\section*{Level shifts from a Yukawa force and spectroscopic bounds on new bosons}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item Two particles with reduced mass $m$ are bound by the point Coulomb potential $-\kappa/r$, with $\kappa>0$. For charges $Ze$ and $-e$, $\kappa=Z\alpha\hbar c$.
\item The motion is nonrelativistic and spin is left out. The length unit is the Bohr radius of the pair,
\begin{equation}
a=\frac{\hbar^2}{m\kappa}. \label{eq:a}
\end{equation}
\item Both particles couple to a neutral scalar boson of mass $m_\phi>0$. Its inverse range is $\mu=m_\phi c/\hbar$.
\item In the exchange of the boson the particles act as static point sources. Annihilation of the pair into the boson is left out.
\item The new force is kept to first order in its strength $\alpha'$, which has the dimension energy times length and may have either sign.
\item Dimensionless variables: $x=r/a$ and $y=\mu a$.
\end{itemize}

The reduced mass enters through $a$. For positronium $m=m_e/2$ and $Z=1$, so $a=2\hbar/(\alpha m_e c)$.

\subsection*{2. The potential from boson exchange}

Set $\hbar=c=1$ in this section. The sources have density $\rho(\mathbf x)=g_1\delta^3(\mathbf x-\mathbf r_1)+g_2\delta^3(\mathbf x-\mathbf r_2)$, and the Hamiltonian is
\begin{equation}
H=\int d^3x\left[\tfrac12\pi^2+\tfrac12(\nabla\phi)^2+\tfrac12\mu^2\phi^2+\phi\rho\right].
\end{equation}
Expand in a periodic box of volume $\Omega$: $\phi=\Omega^{-1/2}\sum_{\mathbf k}\phi_{\mathbf k}e^{i\mathbf k\cdot\mathbf x}$, and likewise for $\pi$ and $\rho$. With $\omega_k^2=k^2+\mu^2$,
\begin{equation}
H=\tfrac12\sum_{\mathbf k}\left[\pi_{\mathbf k}^\dagger\pi_{\mathbf k}+\omega_k^2\phi_{\mathbf k}^\dagger\phi_{\mathbf k}
+\phi_{\mathbf k}\rho_{\mathbf k}^*+\phi_{\mathbf k}^\dagger\rho_{\mathbf k}\right].
\end{equation}
Complete the square:
\begin{equation}
H=\tfrac12\sum_{\mathbf k}\left[\pi_{\mathbf k}^\dagger\pi_{\mathbf k}
+\omega_k^2\Big|\phi_{\mathbf k}+\frac{\rho_{\mathbf k}}{\omega_k^2}\Big|^2\right]
-\tfrac12\sum_{\mathbf k}\frac{|\rho_{\mathbf k}|^2}{\omega_k^2},
\end{equation}
where $|A|^2$ stands for $A^\dagger A$. The displacement of $\phi_{\mathbf k}$ is a number, so the commutators are unchanged. The first sum therefore has the spectrum of the free field, and the second sum is the energy due to the sources.

With $\mathbf r=\mathbf r_1-\mathbf r_2$,
\begin{equation}
|\rho_{\mathbf k}|^2=\Omega^{-1}\left[g_1^2+g_2^2+2g_1g_2\cos(\mathbf k\cdot\mathbf r)\right].
\end{equation}
The first two terms do not depend on $\mathbf r$ and are absorbed in the masses. The last one gives, for $\Omega\to\infty$,
\begin{equation}
V(r)=-g_1g_2\int\frac{d^3k}{(2\pi)^3}\,\frac{e^{i\mathbf k\cdot\mathbf r}}{k^2+\mu^2}. \label{eq:fourier}
\end{equation}

To do the integral, transform the function $e^{-\mu r}/(4\pi r)$. The angular integral of $e^{-i\mathbf k\cdot\mathbf r}$ is $4\pi\sin(kr)/(kr)$, so
\begin{equation}
\int d^3r\,\frac{e^{-\mu r}}{4\pi r}e^{-i\mathbf k\cdot\mathbf r}
=\frac1k\int_0^\infty e^{-\mu r}\sin(kr)\,dr=\frac1{k^2+\mu^2}.
\end{equation}
The function is square integrable, so Fourier inversion applies and \eqref{eq:fourier} becomes, with $\hbar$ and $c$ restored,
\begin{equation}
V(r)=-\alpha'\,\frac{e^{-\mu r}}{r},\qquad \alpha'=\frac{g_1g_2}{4\pi}\,\hbar c. \label{eq:yuk}
\end{equation}
Couplings of equal sign give $\alpha'>0$, an attraction.

\subsection*{3. First-order shift}

The Coulomb levels are
\begin{equation}
E_n^{(0)}=-\frac{m\kappa^2}{2\hbar^2n^2}=-\frac{\kappa}{2an^2}.
\end{equation}
They are degenerate in $l$ and $m_l$. Since $V$ is invariant under rotations, its matrix elements between different $(l,m_l)$ vanish. Within one $n$ each $(l,m_l)$ occurs once, so $V$ is diagonal in the states $|nlm_l\rangle$. Degenerate perturbation theory then gives
\begin{equation}
\Delta E_{nl}=-\alpha'\int_0^\infty R_{nl}^2(r)\,r\,e^{-\mu r}\,dr. \label{eq:first}
\end{equation}
One power of $r$ remains from $r^2\,dr$ times $1/r$. All integrals below reduce to
\begin{equation}
\int_0^\infty x^k e^{-sx}\,dx=\frac{k!}{s^{k+1}},\qquad s>0. \label{eq:gam}
\end{equation}

\subsection*{4. The 1S level}

Insert $R_{10}=2a^{-3/2}e^{-x}$ in \eqref{eq:first}:
\begin{equation}
\Delta E(1S)=-\frac{4\alpha'}{a}\int_0^\infty x\,e^{-(2+y)x}\,dx .
\end{equation}
By \eqref{eq:gam} with $k=1$ and $s=2+y$,
\begin{equation}
\boxed{\Delta E(1S)=-\frac{4\alpha'}{a(2+\mu a)^2}}. \label{eq:1s}
\end{equation}
For $\mu\to0$ this tends to $-\alpha'/a$. The same follows from $E_1^{(0)}=-m\kappa^2/(2\hbar^2)$ when $\kappa$ is replaced by $\kappa+\alpha'$ and the linear term is kept.

\subsection*{5. The $n=2$ levels}

The radial functions are
\begin{equation}
R_{20}=\frac{1}{\sqrt2\,a^{3/2}}\left(1-\frac x2\right)e^{-x/2},\qquad
R_{21}=\frac{1}{\sqrt{24}\,a^{3/2}}\,x\,e^{-x/2}.
\end{equation}
Put $s=1+y$. For 2S, expand $(1-x/2)^2=1-x+x^2/4$ and integrate term by term:
\begin{align}
\Delta E(2S)&=-\frac{\alpha'}{2a}\left[\frac1{s^2}-\frac2{s^3}+\frac3{2s^4}\right]
=-\frac{\alpha'}{2a}\,\frac{s^2-2s+\frac32}{s^4}\nonumber\\
&=-\frac{\alpha'}{4a}\,\frac{1+2y^2}{(1+y)^4}.
\end{align}
The last step uses $s^2-2s+\frac32=(s-1)^2+\frac12=y^2+\frac12$. For 2P,
\begin{equation}
\Delta E(2P)=-\frac{\alpha'}{24a}\,\frac{3!}{s^4}=-\frac{\alpha'}{4a}\,\frac1{(1+y)^4}.
\end{equation}
Subtract. The Coulomb energies are equal, so the Yukawa contribution to the splitting is
\begin{equation}
\boxed{\Delta\left[E(2P)-E(2S)\right]=\frac{\alpha'}{a}\,D(y),\qquad
D(y)=\frac{y^2}{2(1+y)^4}},\qquad y=\mu a. \label{eq:lamb}
\end{equation}
An attraction lowers 2S more than 2P.

\subsection*{6. Dependence on the boson mass}

\textbf{Maximum.} The logarithmic derivative is
\begin{equation}
\frac{D'}{D}=\frac2y-\frac4{1+y}=\frac{2(1-y)}{y(1+y)}.
\end{equation}
It is positive for $y<1$ and negative for $y>1$. The sensitivity has its maximum at $\mu a=1$, with $D(1)=1/32$.

\textbf{Symmetry.} Substitution gives $D(1/y)=D(y)$. Two bosons whose values of $\mu a$ are reciprocal shift the splitting equally at equal $\alpha'$.

\textbf{Light boson.} For $y\to0$, $D\to y^2/2$. The reason is seen from
\begin{equation}
\frac{e^{-\mu r}}r=\frac1r-\mu+\frac{\mu^2r}2+O(\mu^3r^2). \label{eq:light}
\end{equation}
The first term rescales $\kappa$ and keeps 2S and 2P degenerate. The second is a constant and moves both equally. The third term splits them. With $\langle r\rangle_{2S}=6a$ and $\langle r\rangle_{2P}=5a$,
\begin{equation}
\Delta\left[E(2P)-E(2S)\right]\to-\frac{\alpha'\mu^2}{2}(5a-6a)=\frac{\alpha'\mu^2a}{2},
\end{equation}
in agreement with \eqref{eq:lamb}.

\textbf{Heavy boson.} For $y\to\infty$, $D\to1/(2y^2)$. For an S state put $r=t/\mu$:
\begin{equation}
\Big\langle\frac{e^{-\mu r}}r\Big\rangle
=\frac{4\pi}{\mu^2}\int_0^\infty t\,e^{-t}\,|\psi(t/\mu)|^2dt\;\to\;\frac{4\pi}{\mu^2}|\psi(0)|^2 .
\end{equation}
With $|\psi_{2S}(0)|^2=1/(8\pi a^3)$ the 2S level moves by $-\alpha'/(2\mu^2a^3)$. The 2P shift falls as $\mu^{-4}$ and drops out of the leading term.

\subsection*{7. From a residual to a bound}

Let the measured splitting minus the splitting computed without the boson lie between $-\delta$ and $\delta$. If the Yukawa force is the sole source of the residual, \eqref{eq:lamb} gives
\begin{equation}
|\alpha'|\le\frac{a\,\delta}{D(\mu a)}=\frac{2a\,\delta\,(1+\mu a)^4}{(\mu a)^2}.
\end{equation}
The smallest value of the right-hand side is $32a\delta$, at $\mu a=1$. The bound weakens as $\mu^{-2}$ for light bosons and as $\mu^2$ for heavy ones.

\subsection*{8. Circular states}

A circular state has $l=n-1$. Its radial function is proportional to $r^{n-1}e^{-r/(na)}$, without nodes. Normalisation is included by taking a quotient:
\begin{align}
\Big\langle\frac{e^{-\mu r}}r\Big\rangle_n
&=\frac1a\,\frac{\int_0^\infty x^{2n-1}e^{-(2/n+y)x}dx}{\int_0^\infty x^{2n}e^{-2x/n}dx}
=\frac1a\,\frac{(2n-1)!}{(2n)!}\,\frac{(2/n)^{2n+1}}{(2/n+y)^{2n}}\nonumber\\
&=\frac{h_n(y)}a,\qquad h_n(y)=\frac1{n^2}\left(1+\frac{ny}2\right)^{-2n}. \label{eq:hn}
\end{align}
Hence
\begin{equation}
\Delta E_n=-\frac{\alpha'}a\,h_n(\mu a). \label{eq:circ}
\end{equation}
The case $n=1$ is \eqref{eq:1s}, and $n=2$ is the 2P shift of section 5. For a heavy boson $h_n$ falls as $\mu^{-2n}$.

The photon energy of the transition $n\to n-1$ is $T_n=E_n-E_{n-1}$. Without the boson,
\begin{equation}
T_n^{(0)}=\frac\kappa{2a}\,w_n,\qquad w_n=\frac1{(n-1)^2}-\frac1{n^2}.
\end{equation}
The Yukawa force adds $(\alpha'/a)(h_{n-1}-h_n)$. Divide:
\begin{equation}
\frac{\Delta T_n}{T_n^{(0)}}=\frac{2\alpha'}\kappa\,G_n(y),\qquad
G_n(y)=\frac{h_{n-1}(y)-h_n(y)}{w_n}. \label{eq:G}
\end{equation}

At $y=0$, $h_n=1/n^2$ and $G_n=1$. Differentiation of \eqref{eq:hn} gives
\begin{equation}
\frac{dh_n}{dy}=-\left(1+\frac{ny}2\right)^{-2n-1}.
\end{equation}
For $y>0$ this is smaller in magnitude for $n$ than for $n-1$, since both the base and the exponent grow with $n$. So $h_{n-1}-h_n$ decreases with $y$, and $G_n$ falls steadily from 1 to 0.

\subsection*{9. Ratio of two circular lines}

For $\mu=0$ the total potential is $-(\kappa+\alpha')/r$. A single line then fixes the sum $\kappa+\alpha'$ and not $\alpha'$ by itself. The ratio of two lines removes the Coulomb strength, because
\begin{equation}
\frac{T_p^{(0)}}{T_q^{(0)}}=\frac{w_p}{w_q}
\end{equation}
contains neither $\kappa$ nor $m$. To first order in $\alpha'$ the relative changes subtract. With $Q=T_p/T_q$,
\begin{equation}
\boxed{\frac{\Delta Q}{Q}=\frac{2\alpha'}\kappa\,S(y),\qquad S(y)=G_p(y)-G_q(y)}. \label{eq:ratio}
\end{equation}

For a light boson expand \eqref{eq:hn} to second order:
\begin{equation}
h_n=\frac1{n^2}-y+\frac{n(2n+1)}4y^2+O(y^3).
\end{equation}
The linear term is the same for every $n$ and cancels in a transition. In the quadratic term,
\begin{equation}
(n-1)(2n-1)-n(2n+1)=-(4n-1).
\end{equation}
Since $w_n=(2n-1)/[n^2(n-1)^2]$,
\begin{equation}
G_n=1-c_n\,y^2+O(y^3),\qquad c_n=\frac{(4n-1)\,n^2(n-1)^2}{4(2n-1)}. \label{eq:cn}
\end{equation}
Therefore $S\to(c_q-c_p)\,y^2$. The ratio loses sensitivity as $\mu^2$, as the $n=2$ splitting does. For $y\to\infty$ both $G_p$ and $G_q$ vanish, so $S\to0$ there as well. Since $S$ is continuous and not identically zero, $|S|$ has a maximum at a finite boson mass.

If the relative residual of $Q$ lies between $-\varepsilon$ and $\varepsilon$, and the Yukawa force is its sole source, then
\begin{equation}
|\alpha'|\le\frac{\kappa\,\varepsilon}{2|S(\mu a)|}. \label{eq:bound}
\end{equation}

\subsection*{10. Numerical illustration: antiprotonic lead}

\textbf{Model.} An antiproton, with the mass of the proton, moves around a point nucleus with $Z=82$, $A=208$ and a mass taken as 208 amu. Atomic electrons and the strong interaction are left out of the Yukawa coefficient. The two circular lines are $11\to10$ and $20\to19$, so $p=11$ and $q=20$. The relative residual of their ratio is assumed to be bounded by $\varepsilon=10$ parts per million, after all effects other than the boson have been put into the computed ratio.

\textbf{Scales.} Equation \eqref{eq:a} gives $a=0.353$ fm. The Coulomb photon energies are
\begin{equation}
T_p^{(0)}=290\ \text{keV},\qquad T_q^{(0)}=45.1\ \text{keV}.
\end{equation}

\textbf{Most sensitive mass.} The function $S(y)$ is maximised numerically for $y$ between 0.001 and 0.05. The result is
\begin{equation}
\mu a=0.00938,\qquad S=0.586.
\end{equation}
This corresponds to a boson of rest energy
\begin{equation}
m_\phi c^2=\frac{\hbar c}{a}\,\mu a=5.24\ \text{MeV}
\end{equation}
and range $1/\mu=37.7$ fm. The range lies between the lengths $n^2a$ of the states $n=10$ and $n=19$, which are 35.3 fm and 127 fm.

The sensitivities $G_p$ and $G_q$ of the two lines are compared as functions of $\mu a$, with $p=11$ and $q=20$ held fixed, and their difference $S$ is drawn with them. $G_q$ falls at a smaller boson mass than $G_p$. The difference is therefore largest where $G_q$ is already small and $G_p$ is still large, at the marked value $\mu a=0.00938$, and it vanishes towards both ends.

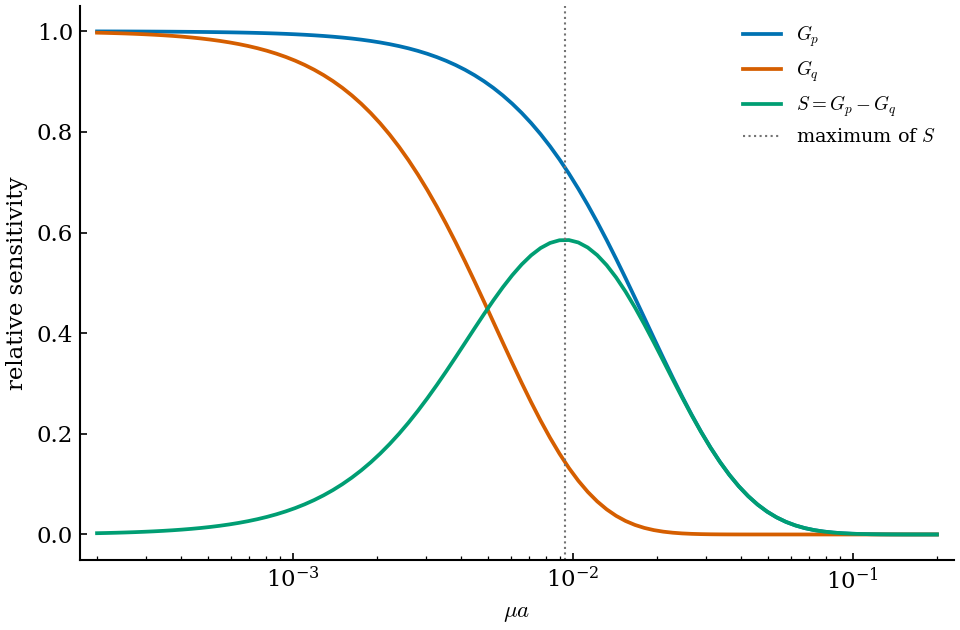

\textbf{Bound.} At this mass \eqref{eq:bound} gives
\begin{equation}
\frac{|\alpha'|}{\kappa}\le 8.54\ \text{parts per million},\qquad
|\alpha'|\le 1010\ \text{eV\,fm}.
\end{equation}

\textbf{Coupling per nucleon.} Assume that the boson couples with the same strength $g$ to the antiproton and to each nucleon, and that the nucleon couplings add at the centre of the nucleus. Then $g_1=g$ and $g_2=Ag$, so \eqref{eq:yuk} gives $\alpha'=A\,g^2\hbar c/(4\pi)$ and
\begin{equation}
\frac{g^2}{4\pi}\le\frac{Z\alpha}{A}\,\frac{\varepsilon}{2S}=24.6\ \text{parts per billion}.
\end{equation}
This is the bound of the model for the assumed residual, at the boson mass stated above.